CONTACT-LINE ELASTICITY AND HYSTERESIS FROM DILUTE DEFECTS

Student: Water has an edge on a wafer that carries a few silica nanoparticles. Why should the edge behave like a spring at one particle?

Lecturer: Because bending the edge bends the liquid surface behind it, and that costs surface energy. Here are the premises.

(1) The wafer lies in the plane (x, y). Liquid covers x < u(y), so an increase of u is an advance. The liquid surface has height h(x, y) with small slopes.
(2) The liquid pressure equals the vapour pressure and gravity is left out, so surface energies are the whole energy.
(3) The clean wafer obeys Young's law, γ_SV − γ_SL = γ cos θ, with small θ in radians. γ is the liquid's surface tension, and γ_SV and γ_SL are the energies per area of dry and wetted solid.
(4) The surface is held along a straight rim at x = X − H, at height θH. Without particles the edge is then straight, at x = X. Moving the rim moves X, and this is how we drive the edge.

Student: Write the energy first.

Lecturer: Wetting a unit area replaces γ_SV by γ_SL and adds liquid surface of area 1 + |∇h|²/2. With cos θ ≈ 1 − θ²/2, the cost per wetted area is

γ(1 + |∇h|²/2) + γ_SL − γ_SV = (γ/2)(|∇h|² + θ²).

Set ξ = x − X, v(y) = u(y) − X and h = −θξ + η. The conditions h = 0 at the edge and h = θH at the rim become

η = θv at ξ = v, and η = 0 at ξ = −H.

Student: The energy then has terms linear in v. Don't they spoil a spring law?

Lecturer: They cancel. Expand the square:

(γ/2)(|∇h|² + θ²) = γθ² − γθ ∂η/∂ξ + (γ/2)|∇η|².

Integrate over −H < ξ < v. Relative to the straight edge, the first term gives γθ² ∫ v dy. The second gives −γθ ∫ [η(v, y) − η(−H, y)] dy = −γθ² ∫ v dy. Their sum is zero, and what remains is

E = (γ/2) ∫∫ |∇η|² dξ dy.

To second order in v we may end this integral at ξ = 0 and set η = θv there, because both changes alter E at third order.

Student: Which η do I insert?

Lecturer: The one that minimises E for the given edge, so ∇²η = 0. Use the convention v_q = ∫ v(y) e^(−iqy) dy, v(y) = ∫ (dq/2π) v_q e^(iqy). Each mode satisfies η_q'' = q²η_q, and the two boundary conditions select

η_q(ξ) = θ v_q sinh(|q|(ξ + H)) / sinh(|q|H).

Green's theorem turns the area integral into (γ/2) ∫ η ∂η/∂ξ dy at ξ = 0, since η vanishes at the rim. The slope of the mode there is |q| coth(|q|H) θv_q. Hence

E = (γθ²/2) ∫ (dq/2π) |q| coth(|q|H) |v_q|².

For |q|H ≫ 1 the coth tends to 1, which leaves the Joanny-de Gennes form

E = (γθ²/2) ∫ (dq/2π) |q| |v_q|².

Student: An ordinary stretched string has q², not |q|. Where did a power go?

Lecturer: A ripple of wavenumber q disturbs the surface to a depth of about 1/|q| behind the edge. The squared gradient brings q², the depth brings 1/|q|, and the product is |q|.

THE SPRING AT ONE PARTICLE

Student: A spring constant needs one coordinate. The edge has a whole function.

Lecturer: That calls for a premise about the particle.

(5) A particle at the origin acts on the edge through the weighted position ū = ∫ ρ(y) u(y) dy. The weight is ρ(y) = (d/2π)/(y² + d²/4). It has unit integral, full width d at half height, and transform ρ_q = e^(−|q|d/2). The particle's energy is V(ū), and its force on the edge is f(ū) = −dV/dū, positive towards advance.

Now minimise E at fixed ū, with a Lagrange multiplier F that acts as a pull with density Fρ(y):

γθ² |q| coth(|q|H) v_q = F ρ_q.

Solve for v_q and form the weighted displacement:

ū − X = ∫ (dq/2π) ρ_q v_q = [F/(πγθ²)] J, with J = ∫ from 0 to ∞ of tanh(qH) e^(−qd) dq/q.

The factor 1/π comes from 1/(2π) times the two equal halves q > 0 and q < 0.

Student: I would cut the integral off at 1/H and 1/d and write a logarithm. But then the number inside it is a guess.

Lecturer: We can derive it. Put t = qH and ε = d/H. A geometric series gives

tanh t = (1 − e^(−2t))/(1 + e^(−2t)) = Σ (−1)^m [e^(−2mt) − e^(−2(m+1)t)], m = 0, 1, 2, …

Its partial sums never exceed 2 tanh t in size, so after multiplication by e^(−εt)/t it may be integrated term by term. Frullani's integral, ∫ (e^(−at) − e^(−bt)) dt/t = ln(b/a) over 0 < t < ∞ for positive a and b, yields

J = Σ (−1)^m ln[(ε + 2m + 2)/(ε + 2m)].

For ε → 0 the term m = 0 tends to ln(2/ε). The others become −ln(2/1) + ln(3/2) − ln(4/3) + ln(5/4) − …, which is minus the logarithm of Wallis's product (2/1)(2/3)(4/3)(4/5)… = π/2. Therefore

J → ln(2/ε) − ln(π/2) = ln(4H/(πd)).

Define L = 4H/π. For d ≪ H,

F = k(ū − X), k = πγθ²/ln(L/d).

Because E is quadratic, its minimum at given ū is F(ū − X)/2 = k(ū − X)²/2. One particle therefore sees one spring.

Student: When is "small distortion" satisfied?

Lecturer: Look at the slope of the edge. Near the particle, with H ≫ d, the tanh may be set to 1. The pull F then gives

|dv/dy| = [F/(πγθ²)] ∫ from 0 to ∞ of sin(q|y|) e^(−qd/2) dq = [F/(πγθ²)] |y|/(y² + d²/4).

The last factor peaks at |y| = d/2 with the value 1/d. So the steepest slope is s = F/(πγθ²d), and the quadratic energy requires s² ≪ 1.

WHEN DOES A PARTICLE PIN?

Student: Every particle pulls on the edge. Shouldn't every particle cause hysteresis?

Lecturer: Test that with the total energy,

U(ū) = k(ū − X)²/2 + V(ū).

Equilibrium, dU/dū = 0, means k(ū − X) = f(ū), or

X = ū − f(ū)/k.

Stability requires d²U/dū² = k − f'(ū) > 0.

Suppose f' < k everywhere. Then dX/dū = 1 − f'/k is positive, each X has one ū, and the edge retraces its path when X is reversed. Slow driving produces no jump and no hysteresis.

Suppose instead that f' > k somewhere, with f vanishing far from the particle. Then X falls with ū on some stretch, although it rises at both ends. Some values of X now have several equilibria, with an unstable one between stable ones. The condition for bistability is

max df/dū > k.

Student: So a strong pull that is spread out gently may fail to pin, whereas a steep one pins.

Lecturer: Yes, the gradient of the force decides.

ENERGY LOST AT ONE PARTICLE

Student: How much is lost when the edge jumps?

Lecturer: We need a force law and a rule for the jumps.

(6) The particle attracts the liquid with f(ū) = f₀(1 − |ū|/d) for |ū| < d, and f = 0 elsewhere.
(7) X moves slowly, there is no thermal activation, and a jump turns the whole drop of U into heat.

The steepest rise of f is f₀/d. With p = f₀/(kd), bistability means p > 1. The stable equilibria are these:

free: ū = X, for X < −d or X > d;
held: 0 < ū < d, with k(ū − X) = f₀(1 − ū/d), for −pd < X < d.

Both exist for −pd < X < −d.

Student: Take the receding edge first. It arrives from X > d.

Lecturer: It follows the held branch while the force grows, up to f₀ at ū = 0, where X = −f₀/k = −pd. Then the hold ends and the edge jumps to ū = X. Before the jump the spring stores f₀²/(2k). The jump also takes the edge back over the particle's rising flank, which costs ∫ f dū from −d to 0, or f₀d/2. The heat is

W_rec = f₀²/(2k) − f₀d/2 = f₀d(p − 1)/2.

Student: And on the advance nothing holds it, so nothing is lost?

Lecturer: Something is lost, because the edge is pulled in. At X = −d it touches the foot of the force law. Since f₀/d > k, it runs forward to the held branch. Put ū = zd. Force balance there reads z + 1 = p(1 − z), so z = (p − 1)/(p + 1). Before the jump U = 0. After it,

U = kd²(1 + z)²/2 − f₀d + f₀d(1 − z)²/2.

Insert kd = f₀/p, 1 + z = 2p/(p + 1) and 1 − z = 2/(p + 1):

U = f₀d[2p/(p + 1)² + 2/(p + 1)² − 1] = −f₀d(p − 1)/(p + 1).

So W_adv = f₀d(p − 1)/(p + 1), and a full cycle loses

W = W_adv + W_rec = f₀d(p − 1)(p + 3)/[2(p + 1)].

Student: I want an independent check.

Lecturer: Use the work of the driver. The particle's contribution to the driving force has size k(ū − X) = f. On the free branch this is zero. On the held branch, solving for ū gives f = f₀(1 − X/d)/(1 + p). The two paths differ for −pd < X < −d, so the area of the loop is

∫ f dX = [f₀d/(1 + p)] ∫ from 1 to p of (1 + r) dr = f₀d(p − 1)(p + 3)/[2(p + 1)], with r = −X/d.

It equals W, as energy conservation over a closed cycle demands.

Student: Where is the short formula f₀²/(2k)?

Lecturer: It is the strong-pinning limit. Since f₀d p = f₀²/k, both W_rec and W approach f₀²/(2k) for p ≫ 1, while W_adv approaches the smaller amount f₀d. For a particle that repels the liquid, reverse the sign of f. The roles of advance and recession are then exchanged, and W is unchanged.

The strong-pinning limit W → f₀²/(2k) is compared with the full losses in the figure, where W, W_rec and W_adv are each divided by f₀²/(2k) and plotted against p, the only parameter left in these ratios. All three start from zero at the threshold p = 1. The cycle loss W crosses the limiting value at p = 3, overshoots it slightly and returns to it from above, while the share of W_adv fades.

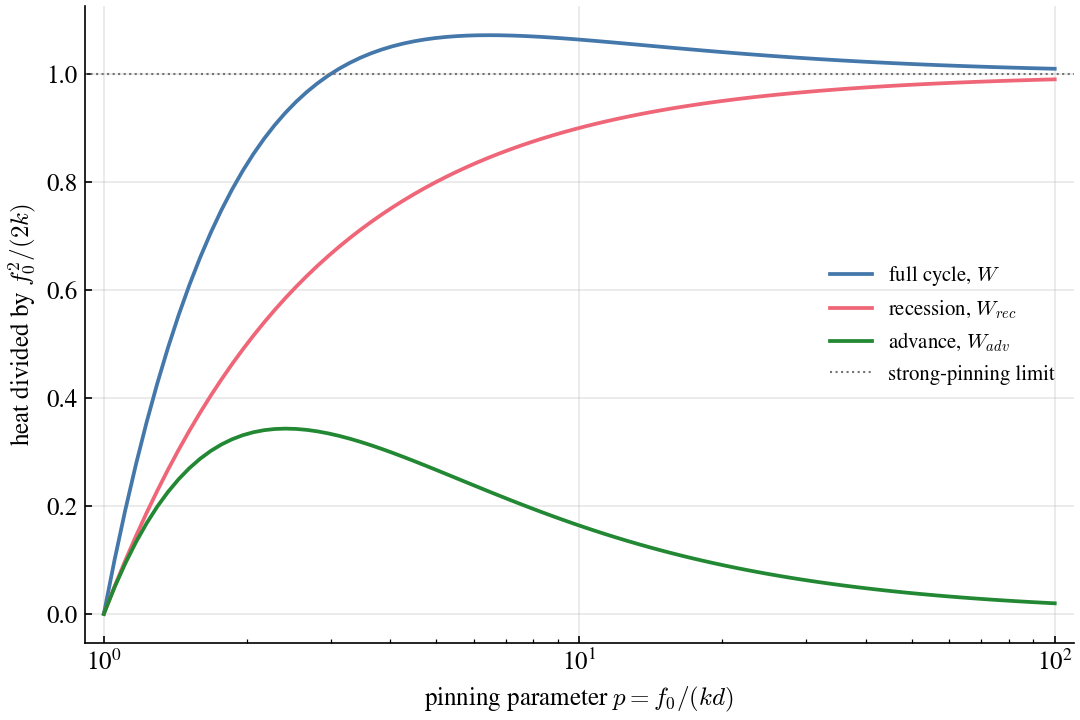

FROM ONE PARTICLE TO AN ANGLE

Student: Now scatter n particles per area. May I add their losses?

Lecturer: With one more premise.

(8) The particles are dilute, so that each acts alone.

The response to a point pull has the transform F tanh(|q|H)/(γθ²|q|). Its singularities nearest the real axis lie at q = ±iπ/(2H), so the response decays as exp(−π|y|/(2H)). The distortion thus spans a length of order H along the edge. A particle is held while X covers a distance d + f₀/k. The mean number held per length H of a receding edge is therefore

N = nH(d + f₀/k), and we require N ≪ 1.

Each unit of swept area then passes n particles. Recession dissipates nW_rec per area, which tends to n f₀²/(2k) for p ≫ 1.

Student: An experimenter reads angles, not joules.

Lecturer: Balance the energy. Let the edge advance by a unit area at apparent angle θ_a. The liquid surface grows by cos θ_a, and the solid gains γ cos θ̄ on average, where θ̄ is the Young angle averaged over wafer and particles. The energy released is dissipated:

γ(cos θ̄ − cos θ_a) = nW_adv.

Recession at apparent angle θ_r gives, in the same way,

γ(cos θ_r − cos θ̄) = nW_rec.

Add the two, and θ̄ drops out:

γ(cos θ_r − cos θ_a) = nW.

For small angles the left side is γ(θ_a² − θ_r²)/2 = γ(θ_a − θ_r)(θ_a + θ_r)/2. To first order in n we may set (θ_a + θ_r)/2 = θ, hence

θ_a − θ_r = nW/(γθ).

NUMBERS FOR A MODEL WAFER

Student: Put in water and silica particles.

Lecturer: We take a model of that system, and all its parameters are assumed: surface tension γ = 0.07 N/m, clean-wafer angle θ = 0.2 rad, particle width d = 100 nm, rim distance H = 0.1 mm, peak force f₀ = 2.5 × 10⁻¹⁰ N, and n = 3 × 10⁵ particles per cm².

The logarithm is ln(L/d) = 7.15, so

k = πγθ²/ln(L/d) = 0.00123 N/m.

The pinning parameter is p = f₀/(kd) = 2.03. It exceeds 1, so each particle pins.

Student: And the premises?

Lecturer: The steepest slope of the edge is s = 0.284, with s² = 0.0808. The mean number of held particles per length H is N = 0.0910. Both s² and N are below one tenth.

The loss per particle and cycle is

W = 2.14 × 10⁻¹⁷ J,

whereas the strong-pinning formula gives f₀²/(2k) = 2.54 × 10⁻¹⁷ J. At this moderate p we keep the full expression. The hysteresis is

θ_a − θ_r = nW/(γθ) = 4.59 × 10⁻⁶ rad.

Student: That is tiny. Did we lose a factor?

Lecturer: The premises force it to be small. For p ≫ 1 we have W → f₀²/(2k) and N → nHf₀/k. With s = f₀/(πγθ²d) this gives

(θ_a − θ_r)/θ → n f₀²/(2kγθ²) = (π/2) N s d/H.

N, s and d/H are each small in this theory, and the relative hysteresis contains their product.